# Office hours: the barrier that a straight line returns

**Student:** I measured the switching current $I$ of a perpendicular tunnel junction near one pulse width $t$, plotted it against $\ln(f_0t)$, and drew a straight line to zero current. The line crosses zero at some value of $\ln(f_0t)$, and I call that value the barrier. Why should I distrust it?

**Lecturer:** Because the straight line presumes that the barrier falls linearly with current. I will derive a quadratic fall from a specific model, then compute what your line returns when the data follow it. The premises are these.

1. The free layer is a single macrospin with its easy axis normal to the film. At zero current its energy is $E_b\sin^2\theta$, where $\theta$ is the angle from the initial direction. The true barrier in thermal units is $\Delta=E_b/k_BT$.
2. The spin-transfer torque has its polarisation along the easy axis and an amplitude proportional to $I$ and independent of $\theta$. Positive $I$ favours reversal.
3. The current changes neither the temperature nor the strength of the thermal noise.
4. The escape rate is $f_0$ times the exponential of minus the barrier over $k_BT$. The attempt frequency $f_0$ is an assumed constant, independent of current. Return hops are left out.

**Student:** Where does the current enter the barrier? A torque that pumps energy in has no potential energy.

**Lecturer:** In this geometry it acts as if it had one. By axial symmetry, precession changes the azimuth and leaves $\theta$ alone. Damping contributes $-\lambda\sin\theta\cos\theta$ to $\dot\theta$, with $\lambda>0$, and the spin-transfer torque contributes $+cI\sin\theta$, with $c>0$. Define $I_{c0}=\lambda/c$ and $i=I/I_{c0}$. Then

$$\dot\theta=-\lambda\sin\theta\,(\cos\theta-i).\tag{1}$$

For small $\theta$ this reads $\dot\theta=-\lambda(1-i)\theta$, so $I_{c0}$ is the current at which the initial direction loses its stability without thermal help.

**Student:** That is the drift. A barrier also needs the noise.

**Lecturer:** Let $\rho(\theta)$ be the probability per solid angle. Its flux along $\theta$ is $\dot\theta\rho-K\rho'$, with $K$ the strength of the diffusion. At $I=0$ the flux must vanish for the Boltzmann distribution $\rho\propto\exp(-\Delta\sin^2\theta)$, which has $\rho'/\rho=-2\Delta\sin\theta\cos\theta$. Hence

$$-\lambda\sin\theta\cos\theta+2\Delta K\sin\theta\cos\theta=0,\qquad K=\frac{\lambda}{2\Delta}.$$

By premise 3 the same $K$ holds with current. Setting the flux to zero with the drift (1) now gives

$$\frac{\rho'}{\rho}=-2\Delta\sin\theta\,(\cos\theta-i),$$

and integration gives $\rho\propto\exp(-U/k_BT)$ with

$$U(\theta)=E_b\left(\sin^2\theta+2i\cos\theta\right).\tag{2}$$

So $U$ takes the place of the energy.

**Student:** Then the barrier is the height of the maximum of $U$ above $\theta=0$.

**Lecturer:** Yes. For $0\le i<1$ the derivative $U'=2E_b\sin\theta(\cos\theta-i)$ is positive just above $\theta=0$ and changes to negative at $\cos\theta=i$. The maximum therefore lies there, and

$$U_{\max}-U(0)=E_b\left[(1-i^2+2i^2)-2i\right]=E_b(1-i)^2.$$

With premise 4 the escape rate is

$$\Gamma(I)=f_0\exp\left[-\Delta\left(1-\frac{I}{I_{c0}}\right)^2\right].\tag{3}$$

## From the rate to the measured curve

**Student:** I measure a current, not a rate.

**Lecturer:** During a rectangular pulse the rate is constant, so the probability of no escape is $e^{-\Gamma t}$. Define the switching current at width $t$ by $\Gamma t=1$, which means a switching probability of $1-1/e$. Taking the logarithm of $f_0t\exp[-\Delta(1-I/I_{c0})^2]=1$ gives

$$\Delta\left(1-\frac{I}{I_{c0}}\right)^2=L,\qquad L=\ln(f_0t).\tag{4}$$

For $0\le I<I_{c0}$ the bracket is positive, so we take the positive root:

$$I(L)=I_{c0}\left(1-\sqrt{\frac{L}{\Delta}}\right),\qquad 0<L\le\Delta.\tag{5}$$

The curve reaches zero current at $L=\Delta$. That is the true barrier, and the corresponding time $e^\Delta/f_0$ is the mean escape time at zero current.

**Student:** And my straight line?

**Lecturer:** Your line assumes

$$I=I_c^{\rm app}\left(1-\frac{L}{\Delta_{\rm app}}\right).\tag{6}$$

It has two fitted parameters: the intercept $I_c^{\rm app}$ at $L=0$, and $\Delta_{\rm app}$, the value of $L$ at which the line reaches $I=0$. Both must come from the same line.

## The tangent fit

**Student:** Suppose all my pulse widths lie close to one value. Then the line is the tangent to (5).

**Lecturer:** Take that limit first. Write $L$ for the point of contact and $x$ for the running value of $\ln(f_0t)$. The slope at contact is

$$\frac{dI}{dL}=-\frac{I_{c0}}{2\sqrt{\Delta L}},$$

so the tangent is

$$I_{\tan}(x)=I_{c0}\left[1-\sqrt{\frac{L}{\Delta}}-\frac{x-L}{2\sqrt{\Delta L}}\right].\tag{7}$$

**Student:** I can read the barrier from the slope alone. Comparing $-I_{c0}/(2\sqrt{\Delta L})$ with $-I_c/\Delta_{\rm app}$, I get $2\sqrt{\Delta L}$. For $L>\Delta/4$ that exceeds $\Delta$, so the bias can go either way.

**Lecturer:** You have combined the slope of the line with the true $I_{c0}$, which is not the intercept of the line. Put $x=0$ in (7). The last term becomes $+L/(2\sqrt{\Delta L})=\tfrac{1}{2}\sqrt{L/\Delta}$, and

$$I_c^{\rm app}=I_{c0}\left(1-\frac{1}{2}\sqrt{\frac{L}{\Delta}}\right).\tag{8}$$

The fitted intercept is below $I_{c0}$. Dividing it by the magnitude of the slope gives

$$\Delta_{\rm app}=2\sqrt{\Delta L}\left(1-\frac{1}{2}\sqrt{\frac{L}{\Delta}}\right)=2\sqrt{\Delta L}-L.\tag{9}$$

The subtraction of $L$ is what your estimate lacked.

**Student:** It is still not obvious that (9) stays below $\Delta$.

**Lecturer:** Complete the square. Since $(\sqrt\Delta-\sqrt L)^2=\Delta-2\sqrt{\Delta L}+L$,

$$\boxed{\Delta_{\rm app}=2\sqrt{\Delta L}-L=\Delta-\left(\sqrt\Delta-\sqrt L\right)^2\le\Delta.}\tag{10}$$

A square of a real number is not negative, so the apparent barrier never exceeds the true one. Equality requires $L=\Delta$, where the switching current itself is zero and no extrapolation remains.

**Student:** Is there a reason for the sign that does not depend on the algebra?

**Lecturer:** Convexity. The second derivative of (5) is

$$\frac{d^2I}{dL^2}=\frac{I_{c0}}{4\sqrt\Delta\,L^{3/2}}>0.$$

A tangent to a convex curve lies on or below it. At $x=\Delta$ the curve is at zero, so the tangent is at or below zero there. Since the tangent decreases, it crossed zero at or before $x=\Delta$.

## A fit through several pulse widths

**Student:** In practice I would use several pulse widths and least squares. That line is not a tangent, so your inequality does not cover it.

**Lecturer:** Then start with a line through two points of (5), at $L_1$ and $L_2$. Write $a=\sqrt{L_1}$, $b=\sqrt{L_2}$ and $d=\sqrt\Delta$, with $a<b\le d$. The slope in units of $I_{c0}$ is

$$\frac{(1-b/d)-(1-a/d)}{b^2-a^2}=-\frac{1}{d(a+b)}.$$

Starting from the first point, where $I/I_{c0}=(d-a)/d$, the line reaches zero at

$$\Delta_{\rm chord}=a^2+(d-a)(a+b)=d(a+b)-ab,$$

which can be written as

$$\Delta_{\rm chord}=\Delta-\left(\sqrt\Delta-\sqrt{L_1}\right)\left(\sqrt\Delta-\sqrt{L_2}\right)\le\Delta.\tag{11}$$

Neither bracket is negative, which proves the inequality. Letting $L_2\to L_1=L$ returns (10).

**Student:** With three or more points, the least-squares line need not pass through any of them.

**Lecturer:** It still cuts the curve twice. Let the points lie on (5) at distinct values $L_k\le\Delta$, with positive weights $w_k$, and let $r_k$ be the current minus the line at $L_k$. Minimising the weighted sum of squares over intercept and slope gives

$$\sum_kw_kr_k=0,\qquad\sum_kw_kL_kr_k=0.\tag{12}$$

A line meets a strictly convex curve at most twice, so with three or more points the residuals are not all zero. The first sum then requires both signs among them.

**Student:** They could be positive on the left and negative on the right.

**Lecturer:** Then choose $q$ between the two groups. Every nonzero product $(L_k-q)r_k$ would have the same sign, so $\sum_kw_k(L_k-q)r_k$ could not vanish. But (12) says that it does. The same contradiction excludes the opposite order, so the residuals change sign at least twice. The difference between curve and line is continuous in $L$ and hence has two zeros inside the range of the data. Your least-squares line is therefore a chord of the curve, and (11) applies with $L_1$ and $L_2$ at those crossings. For points on (5), the least-squares barrier too is never above $\Delta$.

## What can be recovered

**Student:** If the bias has a formula, I should be able to undo it.

**Lecturer:** For the tangent fit, add $L$ to both sides of (9), square, and divide by $4L$:

$$\Delta=\frac{(\Delta_{\rm app}+L)^2}{4L}.\tag{13}$$

This correction uses the quadratic law, so it carries the premises of that law with it.

**Student:** Could my own data reveal the bias before I correct it?

**Lecturer:** Compare tangent fits at different pulse widths. Differentiating (9) at fixed $\Delta$ gives

$$\frac{d\Delta_{\rm app}}{dL}=\sqrt{\frac{\Delta}{L}}-1.$$

This is positive for $L<\Delta$. Under the quadratic law, longer pulses return a larger apparent barrier. Under the linear law (6), every pulse width would return the same one.

**Student:** The correction (13) needs $f_0$. If I guess it wrongly, does the inequality survive?

**Lecturer:** Not for the barrier. Suppose you use $f_0'$ and set $\delta=\ln(f_0'/f_0)$. Your horizontal coordinate becomes $L+\delta$, so the zero crossing moves from $\Delta_{\rm app}$ to $\Delta_{\rm app}+\delta$. If $\delta>(\sqrt\Delta-\sqrt L)^2$, the reported barrier exceeds $\Delta$. The inequality (10) therefore presumes the correct $f_0$.

The extrapolated time is unaffected, because

$$\frac{e^{\Delta_{\rm app}+\delta}}{f_0'}=\frac{e^{\Delta_{\rm app}}}{f_0}.$$

It is the pulse width at which the line reaches zero current, and that point does not depend on how you label the axis. With $\tau=e^\Delta/f_0$ and $\tau_{\rm app}=e^{\Delta_{\rm app}}/f_0$, equation (10) gives

$$\frac{\tau}{\tau_{\rm app}}=\exp\left[\left(\sqrt\Delta-\sqrt L\right)^2\right]\ge1.\tag{14}$$

The straight line underestimates the retention time, and the barrier deficit enters as an exponent.

## One junction, tested at one pulse width

**Student:** Put numbers in. Take a true barrier of 60 and pulses of 1 ms.

**Lecturer:** We treat this as a model junction and assume $f_0=$ 10⁹ s⁻¹. Then $L=\ln(f_0t)=$ 13.8. Equation (5) puts the switching current at 0.520 $I_{c0}$, and (8) puts the intercept of the tangent at 0.760 $I_{c0}$. The apparent barrier is

$$\Delta_{\rm app}=2\sqrt{\Delta L}-L,$$

which evaluates to 43.8. The deficit $(\sqrt\Delta-\sqrt L)^2$ is 16.2, or 27.1 percent of the true barrier.

How far short of the true barrier does the straight line reach zero current? The plot shows the switching current (5) and its tangent (7) against $\ln(f_0t)$, for $\Delta=$ 60, $f_0=$ 10⁹ s⁻¹ and contact at a pulse width of 1 ms. The tangent lies below the curve on both sides of the contact and crosses zero at 43.8, while the curve gets there only at 60.

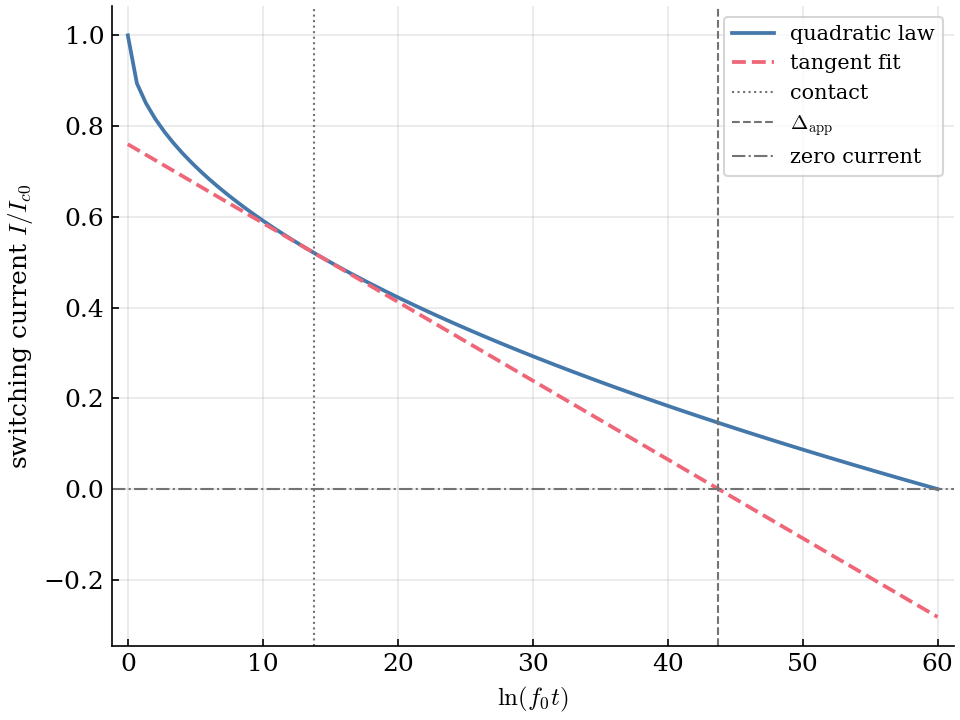

**Student:** That is for an ideal tangent. I would measure at 0.1, 1 and 10 ms and fit with equal weights.

**Lecturer:** The three values of $L$ are equally spaced by $\sigma=$ 2.30. Let $y_1,y_2,y_3$ be the currents in units of $I_{c0}$, from the shortest to the longest pulse. For equal spacing, the least-squares line passes through the mean current at the middle point and has slope $-(y_1-y_3)/(2\sigma)$. It reaches zero at

$$\Delta_{\rm fit}=L+\frac{2\sigma}{3}\,\frac{y_1+y_2+y_3}{y_1-y_3}.$$

This gives 43.7, compared with 43.8 from the tangent. Using the wider set of pulses has not removed the bias.

**Student:** And the retention time?

**Lecturer:** The model has $\tau=$ 1.14 × 10¹⁷ s, while the tangent returns $\tau_{\rm app}=$ 1.02 × 10¹⁰ s. The ratio is 1.12 × 10⁷. Inserting the tangent's apparent barrier and $L$ into (13) returns 60, the barrier we started from.